# The Arctic curve of the domain-wall six-vertex model by the tangent method

**Conventions.** A square lattice has $N\times N$ vertices. Columns are numbered $1,\dots,N$ from west to east, rows $1,\dots,N$ from south to north. Each edge is empty or occupied. At each vertex the north and west edges together carry as many occupied edges as the south and east edges. Occupied edges then form paths that run south and east and may touch without crossing. Six vertices are allowed:

| Occupied edges | Weight |
|---|---|
| none, or all four | $a$ |
| north and south, or west and east | $b$ |
| north and east (NE turn), or west and south (WS turn) | $c$ |

Domain-wall boundary conditions: the external edges are occupied on the north and east sides and empty on the south and west sides. The partition function $Z_N$ is the sum over configurations of the product of the vertex weights. Throughout,

$$a=b=1,\qquad \gamma=c^2>0,\qquad \Delta=\frac{a^2+b^2-c^2}{2ab}=1-\frac{\gamma}{2}.$$

The free-fermion point is $\gamma=2$, $\Delta=0$. The ice point is $\gamma=1$, $\Delta=1/2$.

Scaled coordinates are $x=\text{column}/N$ and $y=\text{row}/N$. A region is *frozen* if a single vertex type fills it as $N\to\infty$. The *Arctic curve* separates the frozen corners from the disordered interior. Its south-west arc bounds the region of empty vertices below the outermost path.

## Problem 1. Heights and symmetry

Construct a height function on the faces. Show that the ensemble is invariant under $x\to1-x$ and under $y\to1-y$.

**Solution.** Let face $(i,j)$, with $0\le i,j\le N$, lie north-east of the lattice point in column $i$ and row $j$. Put $\eta(0,0)=0$. On crossing an edge eastward or northward, let $\eta$ rise by 1 if the edge is empty and fall by 1 if it is occupied. The two routes around a vertex cross its south and east edges, or its west and north edges. By the vertex rule they agree, so $\eta$ is single-valued. On the boundary

$$\eta(i,0)=i,\quad \eta(0,j)=j,\quad \eta(i,N)=N-i,\quad \eta(N,j)=N-j. \tag{1}$$

Relative to the south-west face of a vertex, the other three faces have these heights:

| Vertex | South-east | North-west | North-east |
|---|---|---|---|
| empty | $1$ | $1$ | $2$ |
| full | $-1$ | $-1$ | $-2$ |
| straight, vertical | $-1$ | $1$ | $0$ |
| straight, horizontal | $1$ | $-1$ | $0$ |
| NE turn | $1$ | $1$ | $0$ |
| WS turn | $-1$ | $-1$ | $0$ |

At a turn both diagonal pairs of faces are level. At each of the other four vertices one pair is level and the other differs by 2.

The map $\eta(i,j)\to N-\eta(N-i,j)$ preserves (1) and takes turns into turns. Since $a=b$, it preserves the weight. The same holds for $\eta(i,j)\to N-\eta(i,N-j)$. One arc therefore fixes the whole Arctic curve.

## Problem 2. The boundary refined partition function

Split $Z_N$ according to the state of row 1. Find the dominant term of the resulting generating function at large $N$.

**Solution.** Of the $N$ paths entering from the north, $N-1$ leave through the east ends of rows $2,\dots,N$. One path enters row 1, in some column $k$. It turns there and runs east, so the row has weight $c$. If $U_k$ is the summed weight of rows $2,\dots,N$, the probability of $k$ and its generating function are

$$H_N(k)=\frac{c\,U_k}{Z_N},\qquad h_N(z)=\sum_{k=1}^{N}H_N(k)\,z^{k-1}. \tag{2}$$

The boundary refined partition function is $Z_Nh_N(z)$.

Put $\xi=k/N$. Suppose that $\ln H_N(k)=N\varphi(\xi)+o(N)$ with $\varphi$ smooth and strictly concave, and that $\varphi'$ is the limit of $\ln[H_N(k+1)/H_N(k)]$. Problems 6 and 7 verify this for $\gamma=2$ and $\gamma=1$. By Laplace's method the sum (2) concentrates at the maximum of $\varphi(\xi)+\xi\ln z$. Call its position $r(z)$:

$$\varphi'(r)+\ln z=0,\qquad r(z)=\lim_{N\to\infty}\frac{z}{N}\frac{d}{dz}\ln h_N(z). \tag{3}$$

Concavity makes $r$ increasing. Problem 1 gives $H_N(k)=H_N(N+1-k)$, so $r(1)=1/2$.

## Problem 3. One path in an empty region

A path enters a vertex from the north, makes $p$ east steps and $L$ south steps in any order, and leaves its last vertex eastward. Find its summed weight. Show that a long path concentrates on a straight line.

**Solution.** Empty and straight vertices have weight 1, so it suffices to count turns. The path starts southward and ends eastward. It has $2\nu+1$ turns, with $\nu+1$ runs in each direction. Counting the entry and exit edges, $L+1$ vertical edges split into $\nu+1$ runs in $\binom L\nu$ ways, and $p+1$ horizontal edges in $\binom p\nu$ ways. The weight is $c\,W(p,L)$, with

$$W(p,L)=\sum_{\nu\ge0}\binom p\nu\binom L\nu\gamma^{\nu}. \tag{4}$$

For $0<u<1$ use $\sum_p\binom p\nu u^p=u^\nu/(1-u)^{\nu+1}$ and the binomial theorem:

$$\sum_{p\ge0}W(p,L)\,u^p=\frac{g(u)^L}{1-u},\qquad g(u)=\frac{1+(\gamma-1)u}{1-u}.$$

The series $g=1+\gamma(u+u^2+\dots)$ has positive coefficients. For $p=N\lambda$ and $L=N\ell$ the saddle point on the positive axis therefore gives $\ln W=N\psi+o(N)$, where

$$\psi(\lambda,\ell)=\min_{0<u<1}\,[\ell\ln g(u)-\lambda\ln u]. \tag{5}$$

The minimum lies at

$$\frac{\lambda}{\ell}=m(u)\equiv\frac{u\,g'(u)}{g(u)}=\frac{\gamma u}{(1-u)\,[1+(\gamma-1)u]}. \tag{6}$$

The derivative

$$m'(u)=\frac{\gamma\,[1+(\gamma-1)u^2]}{(1-u)^2[1+(\gamma-1)u]^2}$$

is positive, and $m$ runs from 0 to $\infty$. Each direction thus corresponds to one value of $u$. Stationarity in (5) gives $\partial\psi/\partial\lambda=-\ln u$.

Now force the path through an intermediate point. The minimum of a sum is at least the sum of the minima:

$$\psi(\lambda_1+\lambda_2,\ell_1+\ell_2)\ge\psi(\lambda_1,\ell_1)+\psi(\lambda_2,\ell_2).$$

Equality requires the same $u$, hence the same direction, on both pieces. A macroscopic bend is exponentially suppressed in $N$.

## Problem 4. Escape lines and their envelope

Add $L=N\ell$ rows below row 1. Move the eastern exit of row 1 down to row $1-L$, and leave the other new external edges empty. The outermost path now ends at $(1,-\ell)$.

Adopt the **tangency premise**. As $N\to\infty$, the outermost path of the original lattice concentrates on a convex arc. Moving its exit leaves the limit shape of the other paths unchanged. The displaced path follows the arc and then leaves it tangentially into the empty region.

Find the arc from $r(z)$.

**Solution.** Cut the lattice between rows 2 and 1. One path crosses the cut, in column $k$. The upper part has weight $U_k$ and the lower part $c\,W(N-k,L)$. By (2), the partition function of the extended lattice obeys

$$\frac{Z_{N,L}}{Z_N}=\sum_{k=1}^{N}H_N(k)\,W(N-k,L). \tag{7}$$

The dominant term maximises $\varphi(\xi)+\psi(1-\xi,\ell)$, which is strictly concave in $\xi$. The condition is

$$\varphi'(\xi)+\ln u=0.$$

This is (3) with $z=u$. Hence the path crosses $y=0$ at $\xi=r(z)$, and (6) fixes $z$ through

$$\ell=\frac{1-r(z)}{m(z)}.$$

As $z$ falls from 1 to 0, $\ell$ rises monotonically from 0 to $\infty$.

The empty region has the same weights above and below $y=0$. By Problem 3 the path is straight from the point where it leaves the arc to its exit. This *escape line* passes through $(r,0)$ and $(1,-\ell)$:

$$x+m(z)\,y=r(z),\qquad 0<z<1. \tag{8}$$

By the premise each such line touches the arc, so the arc is their envelope. Differentiate (8) in $z$ at fixed $x$ and $y$, and solve:

$$\boxed{\,y=\frac{r'(z)}{m'(z)},\qquad x=r(z)-m(z)\,\frac{r'(z)}{m'(z)}\,} \tag{9}$$

All curves below rest on $a=b$, the limit $N\to\infty$ and the tangency premise.

## Problem 5. The boundary distribution at $\Delta=0$

Show that for $\gamma=2$

$$H_N(k)=2^{-(N-1)}\binom{N-1}{k-1}. \tag{10}$$

**Solution.** Call an empty vertical edge a hole. Below the $n$-th row from the top there are $n$ holes, in columns $q_1<\dots<q_n$.

Along a row the horizontal edge starts empty and ends occupied. The turns therefore alternate NE, WS, …, NE, and the row weighs $c$ times a factor $\gamma$ for each WS turn. An NE turn starts a hole and a WS turn ends one. So the holes $q'_i$ above the row interlace with those below it, $q_i\le q'_i\le q_{i+1}$, and a hole ends when both inequalities are strict.

Let $c^nV_n(q_1,\dots,q_n)$ be the weight of the top $n$ rows, with $V_1=1$. Then $V_n$ is the sum of $V_{n-1}(q')$ over interlacing $q'$. For $\gamma=2$ each $q'_i$ has weight 1 at the two ends of its range and weight 2 inside. On a power this sum gives

$$\sum_{q=q_i}^{q_{i+1}-1}\left[q^{\,j-1}+(q+1)^{j-1}\right]=P_j(q_{i+1})-P_j(q_i),$$

where $P_j$ is a polynomial of degree $j$.

Assume that $V_{n-1}$ is proportional to the Vandermonde determinant $\det[(q'_i)^{j-1}]$. It vanishes when two $q'_i$ coincide, so the sums can be done independently, row by row in the determinant:

$$V_n\propto\det\left[P_j(q_{i+1})-P_j(q_i)\right]_{i,j=1}^{n-1}.$$

This equals the $n\times n$ determinant with columns $1,P_1,\dots,P_{n-1}$ evaluated at the $q_i$, as subtraction of successive rows shows. Column operations reduce it to a constant times $\prod_{i<j}(q_j-q_i)$. The induction is complete.

For $n=N-1$ the holes fill all columns except $k$. Removing $k$ from the product over $1,\dots,N$ divides it by $(k-1)!\,(N-k)!$. Thus $U_k\propto\binom{N-1}{k-1}$, and normalisation gives (10).

## Problem 6. The circle

Find the arc at $\Delta=0$.

**Solution.** From (10), $H_N(k+1)/H_N(k)=(N-k)/k\to(1-\xi)/\xi$. This decreases with $\xi$, so $\varphi$ is strictly concave. Also $h_N(z)=[(1+z)/2]^{N-1}$. Equations (3) and (6) give

$$r=\frac{z}{1+z},\qquad m=\frac{2z}{1-z^2}.$$

Insert $r'=1/(1+z)^2$ and $m'=2(1+z^2)/(1-z^2)^2$ in (9):

$$x=\frac{z^2}{1+z^2},\qquad y=\frac{(1-z)^2}{2(1+z^2)}.$$

The arc runs from $(0,\tfrac12)$ at $z=0$ to $(\tfrac12,0)$ at $z=1$. Since $x-\tfrac12=(z^2-1)/[2(1+z^2)]$ and $y-\tfrac12=-z/(1+z^2)$,

$$\boxed{\,\left(x-\tfrac12\right)^2+\left(y-\tfrac12\right)^2=\tfrac14\,} \tag{11}$$

Equivalently, $4x(1-x)+4y(1-y)=1$. This is the circle inscribed in the square.

## Problem 7. The ice point

Write $+1$ for an NE turn, $-1$ for a WS turn and 0 for the other vertices. The configurations become the $N\times N$ alternating sign matrices, all of equal weight at $\gamma=1$. Zeilberger's refined alternating sign matrix theorem states that

$$H_N(k)=\binom{N+k-2}{N-1}\binom{2N-k-1}{N-1}\bigg/\binom{3N-2}{N-1}. \tag{12}$$

(a) Find the arc. (b) Compare one escape line with the finite sum (7).

**Solution.** (a) From (12),

$$\frac{H_N(k+1)}{H_N(k)}=\frac{(N+k-1)(N-k)}{k\,(2N-k-1)}\to\frac{1-\xi^2}{\xi(2-\xi)}.$$

The limit is the product of the positive decreasing factors $(1+\xi)/\xi$ and $(1-\xi)/(2-\xi)$, so $\varphi$ is strictly concave. Equation (3) gives

$$z=\frac{\xi(2-\xi)}{1-\xi^2},\qquad \xi=r(z)=\frac{z}{1+\sqrt{1-z+z^2}}.$$

Use $\xi\in(0,\tfrac12)$ as the parameter. By (6),

$$m=\frac{z}{1-z}=\frac{\xi(2-\xi)}{1-2\xi}.$$

Multiplied by $1-2\xi$, the line (8) becomes a quadratic in $\xi$:

$$(2-y)\,\xi^2+(2y-2x-1)\,\xi+x=0.$$

On the envelope its root is double, so $(2y-2x-1)^2=4x(2-y)$. Expand:

$$\boxed{\,4x(1-x)+4y(1-y)+4xy=1,\qquad 0\le x,y\le\tfrac12\,} \tag{13}$$

The range follows from (9), with derivatives taken in $\xi$:

$$x=\frac{3\xi^2}{2(1-\xi+\xi^2)},\qquad y=\frac{(1-2\xi)^2}{2(1-\xi+\xi^2)}.$$

This arc of an ellipse runs from $(0,\tfrac12)$ at $\xi=0$ to $(\tfrac12,0)$ at $\xi=\tfrac12$.

(b) Take $\xi=1/4$. Then $z=7/15$, $m=7/8$ and $\ell=6/7$, and the line touches the arc at $(3/26,\,2/13)$. At $\gamma=1$, Vandermonde's identity reduces (4) to $W=\binom{p+L}{L}$. Weight each $k$ by its term in (7). The mean of $k/N$ is 0.255 for $N$ = 140, $L$ = 120. It is 0.253 for $N$ = 280, $L$ = 240, closer to the limit $1/4$.

## Problem 8. The whole curve and the frozen area

Assemble the four arcs and find the area $f$ of one frozen corner in the unit square.

**Solution.** Apply the reflections of Problem 1. The circle (11) is invariant under them, so at $\Delta=0$ it is the whole curve. At the ice point the term $4xy$ changes, and the whole curve is

$$4x(1-x)+4y(1-y)+4\min(x,1-x)\,\min(y,1-y)=1.$$

It consists of four elliptic arcs. The escape lines tend to $x=0$ as $z\to0$ and to $y=0$ as $z\to1$. Neighbouring arcs therefore meet at the midpoint of a side, with that side as common tangent.

Put $\sigma=x+y$ and $\delta=x-y$. Equations (11) and (13) become

$$(\sigma-1)^2+\delta^2=\tfrac12\quad(\gamma=2),\qquad(\sigma-2)^2+3\delta^2=3\quad(\gamma=1). \tag{14}$$

The frozen corner is $|\delta|\le\sigma\le\sigma_-(\delta)$ with $|\delta|\le\tfrac12$, where $\sigma_-$ is the smaller root of (14). Since $dx\,dy=\tfrac12\,d\sigma\,d\delta$,

$$f=\int_0^{1/2}[\sigma_-(\delta)-\delta]\,d\delta=\begin{cases}\dfrac14-\dfrac{\pi}{16},&\gamma=2,\\ \dfrac12-\dfrac{\sqrt3\,\pi}{12},&\gamma=1.\end{cases} \tag{15}$$

The frozen fraction $4f$ of the square is 0.215 at $\Delta=0$ and 0.186 at the ice point.

On the circle, the left side of (13) equals $1+4xy$. It exceeds 1 between the contact points, so the circular arc lies inside the ellipse. The frozen corner at the ice point is contained in the frozen corner at $\Delta=0$.

The scaled row $y$ of the south-west arc is plotted against $x$ for the circle (11) and the ellipse (13), with the frozen corner below each arc. The arcs share their end points, and between them the ice-point arc runs closer to the corner. The straight line is the escape line of Problem 7(b), which touches the ellipse at $x$ = 0.115 and crosses the south side at $x=1/4$ into the added rows.

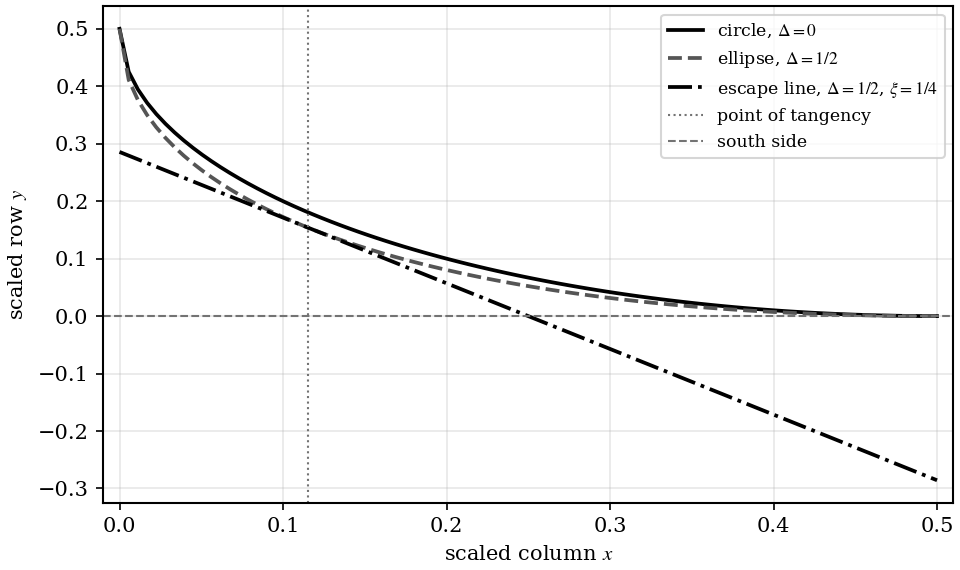

## Problem 9. A bcc surface as a six-vertex model

Take a model bcc contact metal with cube edge $d$. In the body-centred solid-on-solid picture each atomic column along $[001]$ is filled up to a top atom, and the tops of nearest columns differ by $\pm d/2$. Each pair of next-nearest columns whose tops differ by $d$ costs an energy $J\ge0$. Level pairs cost nothing. The crystal is at coexistence with a reservoir of atoms at temperature $T$, so its volume is free and carries no bulk term.

Find the vertex weights. Interpret the boundary condition (1), the frozen regions and the paths.

**Solution.** Assign one column to each face, with its top atom at

$$\mathbf R=\frac d2\,(i-j,\;i+j,\;\eta) \tag{16}$$

in the cubic axes. The three integers have equal parity, so $\mathbf R$ is a bcc site. Adjacent faces are nearest columns, and diagonal faces are next-nearest columns.

By the table in Problem 1, a turn costs no energy and each other vertex costs $J$. Divide all Boltzmann factors by $e^{-J/k_BT}$:

$$a=b=1,\qquad\gamma=e^{2J/k_BT},\qquad\Delta=1-\tfrac12e^{2J/k_BT}.$$

The free-fermion point lies at

$$T_0=\frac{2J}{k_B\ln2}.$$

The ice point is the limit $J/k_BT\to0$, with the constraint on nearest columns kept.

Put $D=Nd$. Condition (1) pins the rim of the surface to a skew quadrilateral with corners

$$(0,0,0),\qquad\tfrac D2(1,1,1),\qquad(0,D,0),\qquad\tfrac D2(-1,1,1).$$

Its sides are $\langle111\rangle$ atomic rows of length $\sqrt3D/2$. At the origin the rows $[111]$ and $[\bar111]$ meet at the angle $\arccos(1/3)$, which is 70.5°.

In the empty region $\eta=i+j$. By (16) this is a flat facet with outward normal $[0\bar11]$. The other frozen corners have $\eta=i-j$, $j-i$ and $2N-i-j$, and are $(\bar101)$, $(101)$ and $(011)$ facets.

Crossing a path lowers $\eta$ by 2 relative to the plane $\eta=i+j$. Each path is thus a step on the $(0\bar11)$ facet, of height $d/\sqrt2$ along the normal. The outermost step is the facet edge, and an escape line is that step drawn out across the facet.

## Problem 10. The facet edge at the crystal corner

Find the edge of the $(0\bar11)$ facet in its own plane, at $T=T_0$ and in the ice limit. Give its least distance from the corner, its radius of curvature there and the facet area. Evaluate them for $N$ = 200, with the assumed model parameters $d$ = 0.3 nm and $J$ = 20 meV, using the large-$N$ curves.

**Solution.** On the facet, (16) reads $\mathbf R=\tfrac D2(\delta,\sigma,\sigma)$. Orthonormal coordinates along $[100]$ and $[011]$, measured from the corner, are

$$s=\frac D2\,\delta,\qquad t=\frac{D}{\sqrt2}\,\sigma.$$

Both curves (14) become ellipses,

$$\frac{s^2}{A_s^2}+\frac{(t-t_c)^2}{A_t^2}=1,$$

and the facet edge is the branch with $t<t_c$ and $|s|\le D/4$. The map from $(x,y)$ is linear, so the edge touches the two $\langle111\rangle$ rows at their midpoints.

The point nearest the corner is $s=0$, $t_0=t_c-A_t$. Near it $t\simeq t_0+A_ts^2/(2A_s^2)$, so the radius of curvature is $\rho=A_s^2/A_t$. The area element is $ds\,dt=(D^2/\sqrt2)\,dx\,dy$, so the facet area is $S=fD^2/\sqrt2$, with $f$ from (15).

For the model, $D$ = 60 nm and $T_0$ = 670 K. The contact points lie at $\sqrt3D/4$ = 26.0 nm from the corner in both cases.

| Quantity | $T=T_0$ ($\Delta=0$) | Ice limit ($\Delta=1/2$) |
|---|---|---|
| centre $t_c$ | $D/\sqrt2$ | $\sqrt2\,D$ |
| semi-axis $A_t$ | $D/2$ | $\sqrt{3/2}\,D$ |
| semi-axis $A_s$ | $D/(2\sqrt2)$ | $D/2$ |
| distance $t_0$ | $(\sqrt2-1)D/2$ = 12.4 nm | $(\sqrt2-\sqrt{3/2})D$ = 11.4 nm |
| radius $\rho$ | $D/4$ = 15 nm | $D/(2\sqrt6)$ = 12.2 nm |
| area $S$ | 137 nm² | 118 nm² |

Between $T_0$ and the ice limit the tip of the facet edge moves 1.06 nm towards the corner, the contact points stay fixed, and the facet loses 13.2 % of its area. By Problem 1 the same edge bounds the facet at each of the four corners. Projected along $[001]$, the four edges form the inscribed circle (11) at $T_0$, and the arc (13) with its three mirror images in the ice limit.